# Roughening of a simple cubic (001) facet: which stiffness sets $T_R$?

A facet with layer spacing $d$ roughens at

$$kT_R=\frac{2Gd^2}{\pi},$$

provided that $G$ is the **renormalized** stiffness: the long-wavelength stiffness at $T_R$, with the effect of the discrete layers included. This page drops that proviso. It inserts the bare stiffness $G_0$, read directly from the bond energies, and derives the first correction. For a solid-on-solid model with quadratic bonds the correction raises $T_R$ by 25 % at first order.

## Model and conventions

Each site $i$ of a square lattice with constant $a$ carries a column of height $h_i=d\,n_i$, with integer $n_i$ and no overhangs. The energy is

$$H=\frac J2\sum_{\langle ij\rangle}(n_i-n_j)^2,$$

with each nearest-neighbour pair counted once. For slowly varying heights this becomes $\frac{G_0}{2}\int(\nabla h)^2\,d^2r$ with

$$G_0=\frac{J}{d^2}.$$

The fourfold symmetry of the surface makes the stiffness isotropic. Two dimensionless temperatures are used below:

$$\tau=\frac{kT}{J},\qquad u=\pi\tau=\frac{\pi kT}{G_0d^2}.$$

From here on, lengths are in units of $a$ unless $a$ is written out.

## Where the assumption enters

Let the heights first be continuous, $h=d\varphi$, with stiffness $G$. Over a patch of size $L$ the Gaussian fluctuations have the variance

$$\langle\varphi^2\rangle\simeq\frac{kT}{2\pi Gd^2}\ln L .$$

The layers enter as a periodic potential proportional to $\cos2\pi\varphi$. Its average is

$$\langle\cos2\pi\varphi\rangle=e^{-2\pi^2\langle\varphi^2\rangle}\propto L^{-\pi kT/(Gd^2)} .$$

The patch area supplies a factor $L^2$. The total effect of a weak potential therefore grows with $L$ if $\pi kT/(Gd^2)<2$ and decays if it is larger than 2. The boundary is the formula for $T_R$.

The assumption sits in the letter $G$. The potential that is being tested also changes the stiffness, and the criterion concerns $L\to\infty$. The stiffness in it must therefore contain that change. Setting $G=G_0$ gives the uncorrected estimate $kT_R^{(0)}=2J/\pi$, or $u=2$.

## Turning the layers on gradually

To obtain a controlled first correction, give each continuous height the weight

$$w_z(\varphi)=1+2\sum_{m\ge1}z^{m^2}\cos2\pi m\varphi,\qquad 0\le z<1 .$$

At $z=0$ the surface does not feel the layers. For $0<z<1$, Poisson summation shows that $w_z$ is a row of normalized Gaussians centred on the integers, with variance $\ln(1/z)/(2\pi^2)$. As $z\to1$ they become delta functions, and the integer-height model is recovered.

Expanding the product of weights places an integer "charge" $m_i$ on each site, with factor $z^{m_i^2}e^{2\pi i m_i\varphi_i}$. The uniform shift of all heights costs no energy, so integrating over it leaves neutral sets of charges. Completing the square in the remaining Gaussian integral gives, at small wavevector $q$,

$$\langle|\varphi_q|^2\rangle=\frac{\tau}{q^2}-\frac{4\pi^2\tau^2}{q^4}\langle m_qm_{-q}\rangle .$$

The minus sign means that the layers suppress fluctuations: they stiffen the surface.

## One pair of charges

To order $z^2$ the charges form one pair, $+1$ and $-1$, at separation $\mathbf r$. The Gaussian integral gives

$$\langle m_0m_{\mathbf r}\rangle=-2z^2e^{-4\pi^2\tau g(\mathbf r)},$$

$$g(\mathbf r)=\int_{-\pi}^{\pi}\!\int_{-\pi}^{\pi}\frac{d^2q}{(2\pi)^2}\,\frac{1-\cos\mathbf q\cdot\mathbf r}{4-2\cos q_x-2\cos q_y}.$$

Neutrality removes the $q=0$ term of $\langle m_qm_{-q}\rangle$. Fourfold symmetry replaces $(\mathbf q\cdot\mathbf r)^2$ by $q^2r^2/2$ in the sum over sites, so that

$$\langle m_qm_{-q}\rangle\simeq\frac{q^2z^2}{2}\sum_{\mathbf r\ne0}r^2e^{-4\pi^2\tau g(\mathbf r)} .$$

Write $u_{\rm eff}=\pi kT/(Gd^2)$, with $G$ now the stiffened value. Then

$$u_{\rm eff}=u-2\pi u^2z^2\sum_{\mathbf r\ne0}r^2e^{-4\pi^2\tau g(\mathbf r)} .$$

### The lattice constant in $g$

Along the diagonal, $\mathbf r=(n,n)$, use $s=(q_x+q_y)/2$ and $t=(q_x-q_y)/2$. The denominator becomes $4(1-\cos s\cos t)$, and the average of $1/(1-\cos s\cos t)$ over $t$ is $1/|\sin s|$. Hence

$$g(n,n)=\frac1{2\pi}\int_0^\pi\frac{\sin^2ns}{\sin s}\,ds=\frac1\pi\sum_{k=1}^n\frac1{2k-1}.$$

For large $n$ the last sum approaches $\frac12(\ln n+\gamma)+\ln2$, where $\gamma$ is Euler's constant. With $r=\sqrt2\,n$,

$$g(r)\simeq\frac{\ln r+c}{2\pi},\qquad c=\gamma+\tfrac32\ln2 .$$

The same form holds in every direction: near $q=0$ the inverse of the lattice denominator differs from $1/q^2$ by a bounded function, whose Fourier transform vanishes at large $r$.

## Why one pair is not enough

At large $r$ the pair factor is $e^{-2uc}r^{-2u}$. At $u=2$ the summand is proportional to $r^{-2}$, and in two dimensions its sum diverges logarithmically. The order-$z^2$ formula therefore cannot be evaluated at $u=2$.

The remedy is to add pairs shell by shell. Let $u(r)$ include the pairs smaller than $r$, and let the next shell respond with this updated value. With $\ell=\ln r$ and the pair amplitude $Y$, which starts as $Y_0=ze^{-uc}$ at $\ell=0$, the shell area $2\pi r^2\,d\ell$ gives

$$\frac{du}{d\ell}=-4\pi^2u^2Y^2,\qquad \frac{dY}{d\ell}=(2-u)Y .$$

Near the transition set $u=2+x$ and keep the lowest-order terms:

$$\frac{dx}{d\ell}=-16\pi^2Y^2,\qquad \frac{dY}{d\ell}=-xY .$$

These two equations conserve $x^2-16\pi^2Y^2$. For positive starting $x_0$ there are three cases:

- **$x_0>4\pi Y_0$:** $Y$ decays to zero and $x$ tends to a positive constant. The surface is rough.
- **$x_0<4\pi Y_0$:** $x$ passes through zero, after which $Y$ grows. The heights lock to the layers.
- **$x_0=4\pi Y_0$:** both $x$ and $Y$ go to zero. This is the roughening transition.

In the third case the renormalized $u$ ends at 2. The original formula thus survives with the renormalized $G$, while the bare $u$ at the transition lies above 2.

## The first correction

To first order in $z$, $Y_0$ may be evaluated at $u=2$, where $Y_0=ze^{-2c}=ze^{-2\gamma}/8$. The condition $x_0=4\pi Y_0$ becomes

$$\boxed{kT_R=\frac{2G_0d^2}{\pi}\left[1+\frac{\pi}{4}e^{-2\gamma}\,z+\dots\right]}$$

The correction is linear in $z$, although each pair contributes at order $z^2$. The logarithmic divergence causes this: at the transition $x$ must balance $Y$, not $Y^2$.

The starting scale does not affect this term. Starting at $r=b$ multiplies $Y_0$ by $b^{2-u}=b^{-x}$. Since $x$ is itself of order $z$, this alters $Y_0$ at order $z^2$. The pairs omitted below $b$ also change $u$ at order $z^2$.

## How large it is for the (001) model

Integer heights correspond to $z=1$. The first-order term is then $\frac{\pi}{4}e^{-2\gamma}=$ 0.248, independent of $J$, $d$ and $a$.

Since $z=1$ is not a small parameter, a second evaluation is useful. Keep $u=2+x$ in the exponent of $Y_0$ and solve

$$x=4\pi e^{-c(2+x)} .$$

This gives a relative correction $x/2=$ 0.152. The two evaluations agree to first order in $z$ and differ from second order on. Their spread shows that the first-order term does not by itself fix the value at $z=1$.

The two evaluations leave the origin with the same slope and separate as $z$ grows, with the first-order line above the other all the way to $z=1$. Plotted is the relative correction to $T_R$ against $z$: the straight line is $\frac{\pi}{4}e^{-2\gamma}z$, and the bending curve is $x/2$ from $x=4\pi z\,e^{-c(2+x)}$. Neither depends on $J$, $d$ or $a$.

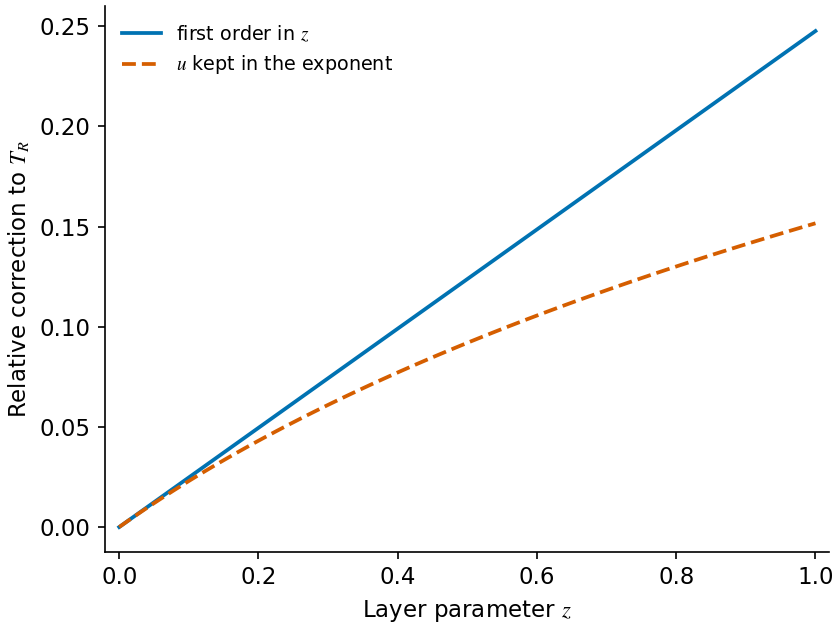

For an assumed bond parameter $J=$ 100 meV, the model gives:

| Evaluation | Relative correction | $T_R$ (K) |
|---|---:|---:|
| Bare stiffness, no correction | 0 | 739 |
| First order, taken at $z=1$ | 0.248 | 922 |
| Same flow, $u$ kept in the exponent | 0.152 | 851 |

## What it does to the height variance

For a Gaussian surface of stiffness $G$ the height-difference variance at large $r$ is $(kT/\pi G)\ln(r/a)$, up to a constant. With the renormalized stiffness at $T_R$ this becomes

$$\langle[h(r)-h(0)]^2\rangle\simeq\frac{2d^2}{\pi^2}\ln\frac ra .$$

Using $G_0$ at the true $T_R$ would multiply the coefficient by $G/G_0=1+\frac{\pi}{4}e^{-2\gamma}z$ to first order, because $G$ is larger than $G_0$ by that factor.

The stiffness reaches its final value slowly. At the transition $4\pi Y=x$, so $dx/d\ell=-x^2$ and

$$x(\ell)=\frac{1}{\ell+1/x_0}.$$

To leading logarithmic order, the variance gains $d^2u(\ell)/\pi^2$ per unit of $\ell=\ln(r/a)$. Integrating from $\ell=0$ gives

$$\langle[h(r)-h(0)]^2\rangle\simeq\frac{d^2}{\pi^2}\left[2\ln\frac ra+\ln\!\left(1+x_0\ln\frac ra\right)\right].$$

The second term grows more slowly than the first, so the coefficient $2d^2/\pi^2$ holds as $r\to\infty$. At $r=$ 100 $a$, with the first-order value $x_0=$ 0.495 at $z=1$, the second term is 13 % of the first. Within this flow, a stiffness read at a finite length at $T_R$ therefore still lies below its final value.

**Rule for use:** insert the long-wavelength stiffness at $T_R$ into $kT_R=2Gd^2/\pi$ without a further factor. If the input is the bare $G_0=J/d^2$ of this model, include the correction in the boxed formula.